# Coulomb terms of order $\alpha^3$: no-pair and double-pair contributions

Two successive Coulomb interactions between two electrons shift the energy of an atom by a term of order $\alpha^3$ hartree, proportional to the probability density for finding the electrons at the same point. We derive its coefficient for two classes of intermediate states: two positive-energy levels ($++$, no-pair) and two negative-energy levels ($--$, double-pair).

## 1. Premises and conventions

Unless atomic units are named, $\hbar=m=c=1$ and $e^2=\alpha$ (Gaussian units). Momenta are then in units of $mc$ and energies in units of $mc^2$. The Bohr radius is $a_0=1/\alpha$ and the hartree is $E_h=\alpha^2$.

**P1. System.** Two electrons are bound to a fixed point nucleus of charge $Z$, with $Z\alpha\ll1$. The zeroth-order state is a singlet eigenstate of the Schrödinger Hamiltonian, with normalised spatial function $\psi$. Its contact density is

$$\langle\delta(\mathbf r_{12})\rangle=\int|\psi(\mathbf r,\mathbf r)|^2\,d^3r ,\tag{1}$$

where $\delta$ is the three-dimensional delta function.

**P2. Interaction.** The electrons interact through the instantaneous potential $\alpha/r_{12}$, with Fourier transform $v(k)=4\pi\alpha/k^2$. Transverse photons, self-energy, vacuum polarisation and high-momentum scattering by the nucleus are not part of the quantity calculated.

**P3. Projectors.** Positive and negative energy are defined by the free Dirac operator.

**P4. Vacuum.** In QED every negative-energy level is filled, and energies are measured from this vacuum. In the *empty-virtual* scheme, used for comparison, the negative-energy levels are unoccupied and are admitted as virtual orbitals.

**P5. Separation of scales.** Choose a momentum $\kappa$ with $Z\alpha\ll\kappa\ll1$. The *soft* part of the energy, from momenta below $\kappa$, is expanded in powers of momentum about the Schrödinger problem. The *hard* part, from intermediate momenta above $\kappa$, is taken to second order in the electron–electron interaction and to leading order in the bound-state quantities. In it the external momenta, the binding energy and the nuclear potential are set to zero. The energy is the sum of the two parts and does not depend on $\kappa$.

## 2. Free projectors

In the standard representation the free Dirac operator at momentum $\mathbf k$ is

$$h_D(\mathbf k)=\begin{pmatrix}1&\boldsymbol\sigma\cdot\mathbf k\\ \boldsymbol\sigma\cdot\mathbf k&-1\end{pmatrix}.$$

Since $(\boldsymbol\sigma\cdot\mathbf k)^2=k^2$, its square is $E^2$ times the unit matrix, with $E=\sqrt{1+k^2}$. The eigenvalues are $\pm E$, each twice. For spinors normalised to $u^\dagger u=1$, the sum of $uu^\dagger$ over the two states of one sign is the projector

$$\Lambda_\pm(\mathbf k)=\frac12\left(1\pm\frac{h_D(\mathbf k)}{E}\right).$$

An electron at rest with spin $\sigma$ has a spinor $u_\sigma$ whose lower components vanish. A matrix element between two such spinors picks out the upper left block of the projector:

$$u_\sigma^\dagger\Lambda_\pm(\mathbf k)\,u_{\sigma'}=w_\pm\,\delta_{\sigma\sigma'},\qquad w_\pm=\frac{E\pm1}{2E}.\tag{2}$$

The weights depend neither on spin nor on the direction of $\mathbf k$, and $w_++w_-=1$. At small $k$, $w_-\simeq k^2/4$. At large $k$ both tend to $1/2$.

## 3. Second-order energy and the sign of the double-pair term

Put the electrons in a periodic box of volume $\Omega$. Label the free plane-wave spinors by $p,q,r,s$, with energies $\varepsilon=\pm E$. The Coulomb matrix element and its antisymmetrised form are

$$V_{rs,pq}=\frac{v(k)}{\Omega}\,(u_r^\dagger u_p)(u_s^\dagger u_q),\qquad \bar V_{rs,pq}=V_{rs,pq}-V_{rs,qp}.\tag{3}$$

Total momentum is conserved, $\mathbf k$ is the momentum transferred in $p\to r$, and $\mathbf k=0$ is omitted.

Take the sum of free Dirac operators as the unperturbed Hamiltonian. For a determinant with occupation numbers $n_p=0$ or $1$, Rayleigh–Schrödinger theory gives the second-order energy from double substitutions as

$$\mathcal E=\frac14\sum_{pqrs}n_pn_q(1-n_r)(1-n_s)\,\frac{|\bar V_{rs,pq}|^2}{\varepsilon_p+\varepsilon_q-\varepsilon_r-\varepsilon_s}.\tag{4}$$

An upper limit on the momenta keeps the sums finite. It is removed after the subtraction below.

By P5 the two electrons are at rest. They occupy levels $a$ and $b$ of opposite spin, with $\varepsilon_a=\varepsilon_b=1$, and their determinant is a singlet.

### Filled negative levels (QED)

Regard (4) as a function $\mathcal E(n_a,n_b)$, with the other negative levels filled and the other positive levels empty. It contains the energy of the vacuum and the energy of each electron alone. Removing these leaves the interaction energy

$$\Delta E=\mathcal E(1,1)-\mathcal E(1,0)-\mathcal E(0,1)+\mathcal E(0,0),$$

which is the coefficient of $n_an_b$ in (4). A label cannot stand both in the initial pair $p,q$ and in the final pair $r,s$, because $n(1-n)=0$. Three placements of $a$ and $b$ remain.

**Both initial.** The occupation factor is $n_an_b$, and $r,s$ must be empty, hence of positive energy. The two orderings of $a,b$ turn $1/4$ into $1/2$:

$$\Delta E_{++}=\frac12\sum_{r,s\in+}\frac{|\bar V_{rs,ab}|^2}{2-\varepsilon_r-\varepsilon_s}.\tag{5}$$

**Both final.** The factor is $(1-n_a)(1-n_b)$, in which $n_an_b$ has coefficient $+1$. Now $p,q$ must be filled, hence of negative energy. Rename them $r,s$ and use $|\bar V_{ab,rs}|=|\bar V_{rs,ab}|$:

$$\Delta E_{--}=\frac12\sum_{r,s\in-}\frac{|\bar V_{rs,ab}|^2}{\varepsilon_r+\varepsilon_s-2}.\tag{6}$$

Every denominator is negative. The process behind (6) is a vacuum fluctuation that lifts two electrons from negative levels into $a$ and $b$, creating two pairs and lowering the vacuum energy. An electron in either level blocks it. The two one-electron energies thus remove it twice, whereas the two-electron state removes it once. The interaction energy restores one copy, with its negative sign.

**One initial, one final.** The other two labels describe one electron lifted from a negative to a positive level. These terms, together with the single substitutions that create one pair, form a separate one-pair class. It is not included in (5) or (6).

### Empty negative levels

With no level filled except $a$ and $b$, the factor $n_pn_q$ forces the initial pair to be $a,b$. The vacuum and one-electron values of (4) vanish, and $r,s$ run over both signs of the energy. The $++$ part is again (5). States with one level of each sign form a separate mixed class. The $--$ part is

$$\Delta E_{--}^{\rm ev}=\frac12\sum_{r,s\in-}\frac{|\bar V_{rs,ab}|^2}{2-\varepsilon_r-\varepsilon_s}=-\Delta E_{--}.\tag{7}$$

The numerators are those of (6), and each denominator has the opposite sign. With empty negative levels the intermediate state lies below the reference state and pushes it up. In QED the same matrix element connects the vacuum to a state above it.

## 4. Spin sums and the contact operator

The initial momenta vanish, so $r$ has momentum $\mathbf k$ and $s$ has momentum $-\mathbf k$. Insert (3), and sum over the spins of $r$ and $s$ at fixed $\mathbf k$ and fixed sign of the energy. Each spin sum produces a projector:

$$\frac12\sum_{\rm spins}|\bar V_{rs,ab}|^2=\frac{v^2}{\Omega^2}\Big[(u_a^\dagger\Lambda_\pm u_a)(u_b^\dagger\Lambda'_\pm u_b)-(u_a^\dagger\Lambda_\pm u_b)(u_b^\dagger\Lambda'_\pm u_a)\Big]=\frac{v^2w_\pm^2}{\Omega^2}.$$

Here $\Lambda_\pm=\Lambda_\pm(\mathbf k)$ and $\Lambda'_\pm=\Lambda_\pm(-\mathbf k)$. The two direct terms are equal by (2), which cancels the factor $1/2$. The exchange term vanishes by (2), because $a$ and $b$ have opposite spins.

The denominators are $2-2E$ in (5) and $-2E-2$ in (6). Replace $\sum_{\mathbf k}$ by $\Omega\int d^3k/(2\pi)^3$ and keep the hard momenta:

$$\Delta E_{\pm\pm}^{\rm hard}=\frac{T_\pm}{\Omega},\qquad T_\pm=-\int_{k>\kappa}\frac{d^3k}{(2\pi)^3}\,\frac{v(k)^2\,w_\pm^2}{2(E\mp1)}.\tag{8}$$

To carry this over to the atom, let $\tilde\psi(\mathbf P,\mathbf p)$ be the Fourier transform of $\psi$ in total and relative momentum. By P5 the hard amplitude conserves $\mathbf P$ and is a constant $T$, independent of the initial and final $\mathbf p$. Its expectation value is

$$T\int\frac{d^3P}{(2\pi)^3}\left|\int\frac{d^3p}{(2\pi)^3}\,\tilde\psi(\mathbf P,\mathbf p)\right|^2=T\,\langle\delta(\mathbf r_{12})\rangle .$$

The inner integral sets $\mathbf r_{12}=0$, and Parseval's theorem turns the outer one into (1). The hard part therefore acts as the operator $T\delta(\mathbf r_{12})$.

The box state has the constant spatial function $1/\Omega$, so its contact density is $1/\Omega$. Comparison with (8) identifies $T$ with $T_\pm$. Antisymmetry has been included through $\bar V$, and no further exchange factor arises. For the atom,

$$\Delta E_{\pm\pm}^{\rm hard}=T_\pm\,\langle\delta(\mathbf r_{12})\rangle .\tag{9}$$

## 5. The radial integrals

After the angular integration, $v^2\,d^3k/(2\pi)^3$ becomes $8\alpha^2\,dk/k^2$. From $(E-1)(E+1)=k^2$ we have $1/(E\mp1)=(E\pm1)/k^2$. With (2), equation (8) reads

$$T_\pm=-\alpha^2J_\pm(\kappa),\qquad J_\pm=\int_\kappa^\infty F_\pm\,dk,\qquad F_\pm=\frac{(E\pm1)^3}{E^2k^4}.\tag{10}$$

At large $k$, $F_\pm\simeq1/k^3$. Both integrals converge there, which justifies removing the upper limit.

Substitute $t=k/(E+1)$, so that

$$k=\frac{2t}{1-t^2},\qquad E=\frac{1+t^2}{1-t^2},\qquad dk=\frac{2(1+t^2)}{(1-t^2)^2}\,dt .$$

Then $E+1=2/(1-t^2)$ and $E-1=t^2(E+1)$, so $F_-=t^6F_+$. The integrands become rational:

$$F_+\,dk=\frac{1-t^2}{t^4(1+t^2)}\,dt=\left(\frac1{t^4}-\frac2{t^2}+\frac2{1+t^2}\right)dt,$$

$$F_-\,dk=\frac{t^2(1-t^2)}{1+t^2}\,dt=\left(2-t^2-\frac2{1+t^2}\right)dt .$$

The variable $t$ runs from $\tau=\kappa/(1+\sqrt{1+\kappa^2})$ to $1$. Integrating term by term, with $\arctan1=\pi/4$,

$$J_+=\frac53+\frac\pi2+\left(\frac1{3\tau^3}-\frac2\tau-2\arctan\tau\right),\tag{11}$$

$$J_-=\frac53-\frac\pi2+\left(\frac{\tau^3}3-2\tau+2\arctan\tau\right).\tag{12}$$

Each bracket is odd in $\tau$, and $\tau$ is odd in $\kappa$. The brackets therefore expand in odd powers of $\kappa$ and contain no constant term. With $1/\tau=2/\kappa+\kappa/2-\kappa^3/8+\dots$,

$$J_+=\frac8{3\kappa^3}-\frac2\kappa+\left(\frac53+\frac\pi2\right)-2\kappa+O(\kappa^3),\tag{13}$$

$$J_-=\left(\frac53-\frac\pi2\right)-\frac{\kappa^3}{24}+O(\kappa^5).\tag{14}$$

## 6. Isolating the order $\alpha^3$

**Power counting.** Let $D=a_0^3\langle\delta(\mathbf r_{12})\rangle$ be the contact density in atomic units, so that $\langle\delta(\mathbf r_{12})\rangle=\alpha^3D$. Write $\kappa=\alpha\lambda$, where $\lambda$ is the dividing momentum in atomic units. By (9) and (10), a term $\kappa^n$ in $J_\pm$ contributes an energy proportional to

$$\alpha^2\kappa^n\,\alpha^3D=\alpha^{3+n}\lambda^nD\,E_h .$$

At fixed $\lambda$ the odd powers of $\kappa$ belong to even orders in $\alpha$. The constants in (13) and (14) belong to order $\alpha^3E_h$.

**The soft part has no such order.** In atomic units $c=1/\alpha$, and the Dirac operator has diagonal blocks $\pm c^2$ and off-diagonal blocks $c\,\boldsymbol\sigma\cdot\mathbf k$. Reversing the sign of the lower components is a unitary transformation that turns $c$ into $-c$ and leaves the Coulomb potentials unchanged. At fixed $\lambda$ the soft part is, by P5, a power series in $1/c$. By this symmetry its odd coefficients vanish. It cancels the $\lambda$-dependent terms of the hard part, since the sum does not depend on $\kappa$, and it leaves the constants unchanged.

**The two singular terms.** At small $k$ the factors in (8) are

$$w_+^2=1-\frac{k^2}2+\dots,\qquad \frac1{2(E-1)}=\frac1{k^2}\left(1+\frac{k^2}4+\dots\right),$$

so that $F_+=8/k^4-2/k^2+\dots$ The first term has unit weights and the nonrelativistic denominator $k^2$. It gives $8/(3\kappa^3)$ in (13) and is the high-momentum tail of the Schrödinger energy. The second is linear in the first relativistic corrections to the weights and to the kinetic energy. It gives $-2/\kappa$ and is the tail of the correction of order $\alpha^2E_h$.

Both tails are already counted in those lower orders. Subtracting them from the integrand leaves the constant of (13) as a convergent integral:

$$\int_0^\infty\left(F_+-\frac8{k^4}+\frac2{k^2}\right)dk=\int_0^\infty\frac{2E^2+5E+1}{E^2(E+1)^2}\,dk=\frac\pi2+\frac53 .$$

The first equality uses $k^4=(E-1)^2(E+1)^2$ and the factorisation

$$(E+1)^3-8E^2+2E^2(E^2-1)=(E-1)^2(2E^2+5E+1).$$

**The double-pair term** needs no subtraction, because $F_-\simeq k^2/8$ at small $k$. Solving $J_-(k)=J_-(0)/2$ with (12) shows that half of it comes from momenta above 1.91 $mc$. It is built up at momenta of order $mc$, well inside the hard region of P5.

Compared with the subtracted no-pair term, the double-pair term comes from a narrower range of somewhat higher momenta, although both peak at $k$ of order $mc$. The figure shows $k\,(F_+-8/k^4+2/k^2)$ and $kF_-$, divided by their constants $5/3+\pi/2$ and $5/3-\pi/2$, so that each curve has unit area against $\ln k$. The vertical line at 1.91 $mc$ halves the area of the double-pair curve.

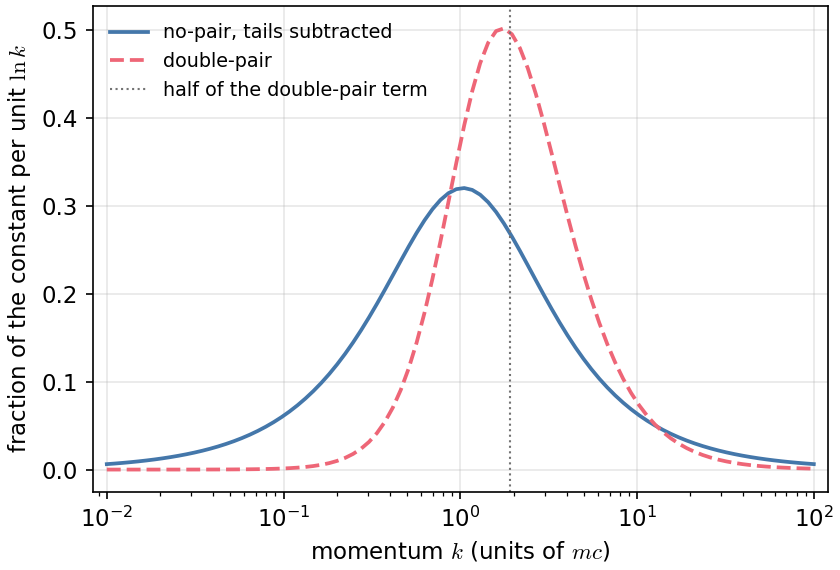

## 7. Result and dependence on $Z$

Insert the constants of (13) and (14) into (9) and (10), and use (7). Under P1–P5 the terms of order $\alpha^3$ are

$$\boxed{\Delta E_{++}^{(3)}=-\left(\frac\pi2+\frac53\right)\alpha^3D\,E_h,\qquad \Delta E_{--}^{(3)}=\left(\frac\pi2-\frac53\right)\alpha^3D\,E_h}\tag{15}$$

in QED. With empty negative levels the no-pair term is unchanged and

$$\Delta E_{--}^{(3),\rm ev}=-\Delta E_{--}^{(3)}=\left(\frac53-\frac\pi2\right)\alpha^3D\,E_h .\tag{16}$$

In general units, $\alpha^3D\,E_h=\alpha^2\hbar^3\langle\delta(\mathbf r_{12})\rangle/(m^2c)$. Three consequences follow.

- Since $5/3>\pi/2$, both QED terms lower the energy. The double-pair term is 2.96 % of the no-pair term, whatever the nuclear charge.
- The coefficients of the two classes add to $-10/3$ in QED and to $-\pi$ in the empty-virtual scheme. These sums exclude the one-pair and mixed classes.
- Within the $--$ class, admitting the negative levels as empty virtuals makes an error twice as large as omitting them, and of the same sign.

To display the dependence on $Z$, set $\mathbf r_i=\boldsymbol\rho_i/Z$ in atomic units. The Schrödinger Hamiltonian becomes

$$H=Z^2\left[\sum_{i=1}^2\left(-\frac12\nabla_{\rho_i}^2-\frac1{\rho_i}\right)+\frac1{Z\rho_{12}}\right].$$

The delta function scales as an inverse volume, so $D=Z^3d(Z)$, where $d$ is the contact density of the scaled problem. As $Z\to\infty$ the repulsion drops out of the bracket and the ground state tends to $e^{-\rho_1-\rho_2}/\pi$. Hence

$$d(\infty)=\frac1{\pi^2}\int e^{-4\rho}\,d^3\rho=\frac1{8\pi}.$$

For the ground state with $1\ll Z\ll1/\alpha$, to leading order in $1/Z$,

$$\Delta E_{\pm\pm}^{(3)}\simeq-\left(\frac53\pm\frac\pi2\right)\frac{(Z\alpha)^3}{8\pi}\,E_h .\tag{17}$$

Both terms scale as $(Z\alpha)^3$ hartree. At small $Z$ the factor $d(Z)$ has to be computed from a wave function.

## 8. Illustration: H⁻

Use atomic units and $Z=1$. In place of the eigenfunction of P1 take the model function

$$\psi=N^{-1/2}f\,(\chi+\tilde\chi),\qquad f=1+g\,r_{12},\qquad \chi=e^{-\zeta_1r_1-\zeta_2r_2},$$

where $\tilde\chi$ is $\chi$ with the electrons exchanged. The assumed parameters are $\zeta_1$ = 1.07, $\zeta_2$ = 0.48 and $g$ = 0.31. The energies and the contact density below are those of this model.

The norm and the energy follow from one integral:

$$G(x,y,z)=\iint\frac{e^{-xr_1-yr_2-zr_{12}}}{r_1r_2r_{12}}\,d^3r_1\,d^3r_2=\frac{16\pi^2}{(x+y)(y+z)(z+x)}.$$

To obtain it, write the volume element as $8\pi^2r_1r_2r_{12}\,dr_1\,dr_2\,dr_{12}$. Change to the variables $r_1+r_2-r_{12}$, $r_1-r_2+r_{12}$ and $r_2-r_1+r_{12}$. They run independently from $0$ to $\infty$, the Jacobian is $1/4$, and the integral factorises.

Factors $r_1$, $r_2$ and $r_{12}$ in the integrand are generated by $-\partial_x$, $-\partial_y$ and $-\partial_z$. Define

$$[A]=\iint A\,\chi\,(\chi+\tilde\chi)\,d^3r_1\,d^3r_2 .$$

This is the corresponding derivative of $G$, summed over the two points $(2\zeta_1,2\zeta_2,0)$ and $(\zeta_1+\zeta_2,\zeta_1+\zeta_2,0)$. Exchange symmetry gives $N=2[f^2]$, which equals 1018.

For the energy, integrate by parts and use $|\nabla_1f|^2=|\nabla_2f|^2=g^2$ together with $-\tfrac12\nabla^2e^{-\zeta r}=(\zeta/r-\zeta^2/2)\,e^{-\zeta r}$:

$$\langle H\rangle=-\frac{\zeta_1^2+\zeta_2^2}2+\frac2N\left[f^2\left(\frac{\zeta_1-1}{r_1}+\frac{\zeta_2-1}{r_2}+\frac1{r_{12}}\right)+g^2\right].$$

Its value is −0.5259 hartree. This lies below the threshold of $-1/2$ hartree for a hydrogen atom and a free electron, so the model describes a bound ion. Its larger orbital momentum, $\zeta_1\alpha$, is 0.00781 $mc$, which leaves room for the dividing momentum of P5.

At $\mathbf r_1=\mathbf r_2$ we have $f=1$ and $\chi=\tilde\chi$. Equation (1) gives

$$D=\frac4N\int e^{-2(\zeta_1+\zeta_2)r}\,d^3r=\frac{4\pi}{N(\zeta_1+\zeta_2)^3},$$

which equals 0.00332. The large-$Z$ value $1/(8\pi)$ is 12.0 times as large, so the model ion requires (15) rather than (17). With $\alpha^3$ = 3.886 × 10⁻⁷, equations (15) and (16) give:

| Term | Coefficient of $\alpha^3DE_h$ | $\Delta E$ (hartree) | $\Delta E/(2\pi\hbar)$ (MHz) |
|---|---|---|---|
| No-pair, $++$ | -3.2375 | −4.17 × 10⁻⁹ | −27.4 |
| Double-pair, $--$, QED | -0.0959 | −1.23 × 10⁻¹⁰ | −0.813 |
| $--$, empty virtuals | 0.0959 | 1.23 × 10⁻¹⁰ | 0.813 |

In QED the two classes together shift the level of the model ion by −28.3 MHz. With empty virtuals they shift it by −26.6 MHz, which is higher by 1.63 MHz, twice the magnitude of the double-pair term.